Hi Tomasi,

You asked whether you can fit your square-lattice Landau levels with one constant spacing. With a 10% tolerance, yes, as long as $(n+1)\phi$ stays below about 0.06, where $\phi$ is the flux per cell in units of $h/e$ and $n$ is the lower level of the pair. The plots show spacings for a spinless electron with nearest-neighbour hopping $t$, divided by the constant value $2bt$, with $b=2\pi\phi$. The black dots come from numerical diagonalization.

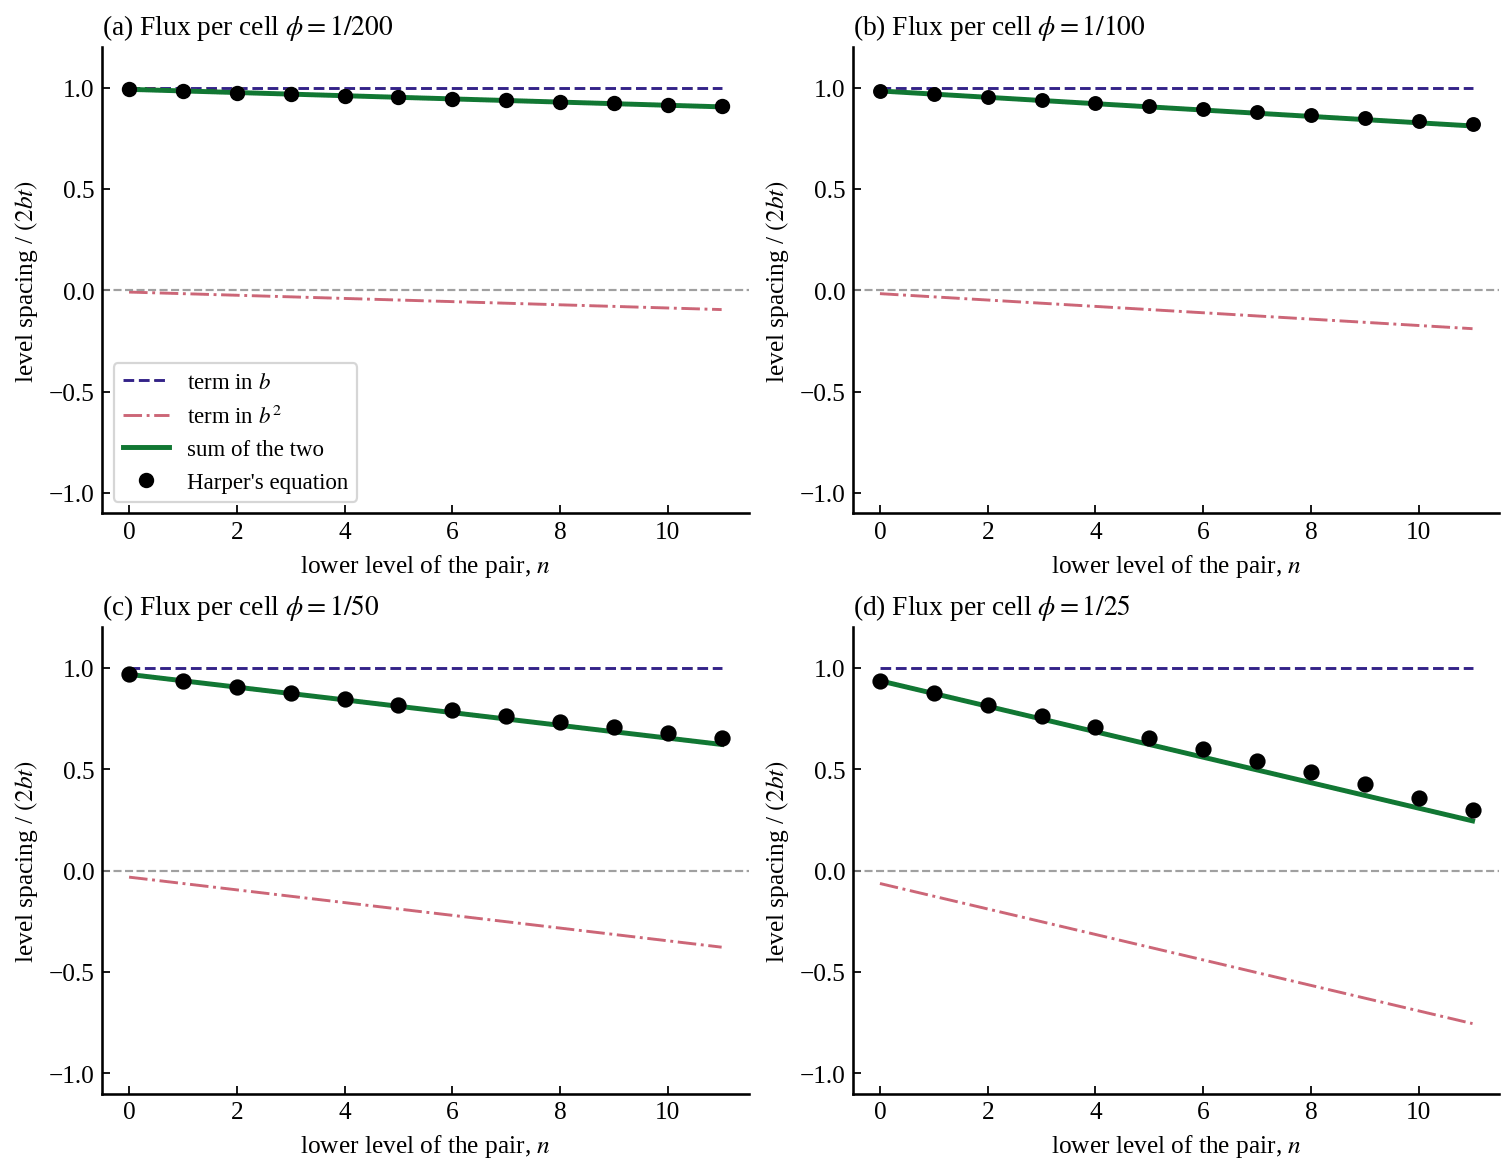

The limit comes from the pink line, the $b^2$ term. In (d) it ends near $-0.75$, at $(n+1)\phi = 12/25 = 0.48$. The term is proportional to $(n+1)\phi$, so its size is $0.75/0.48\approx1.6$ times that product, and it reaches 0.1 at about 0.06. To see what this means for your fit, lay a ruler across each panel at 0.9. In (a) all twelve dots lie above it, in (d) only the first. Your flux is 1/50, so count the dots above the ruler in (c): that is how many spacings you may treat as equal.

If you need more levels, add the $b^2$ term. It is there because the lattice band rises more slowly than a parabola, which draws the levels together. The green line then suffices for everything drawn in (a) to (c), where it stays within about 5% of the dots.

Panel (d) is different. At $n=8$ the dot sits just below 0.5 and the green line about 0.05 lower, an error of a tenth of the spacing. At $n=11$ the gap is about as wide, but the spacing has fallen to 0.3, so the error is nearly a fifth. From $n=8$ up, diagonalize.

For scale, 10 T through a 0.4 nm cell gives $\phi\approx4\times10^{-4}$. In this model the lowest spacing then shrinks by only about 0.06%, so you can ignore it.

Best,
Ilse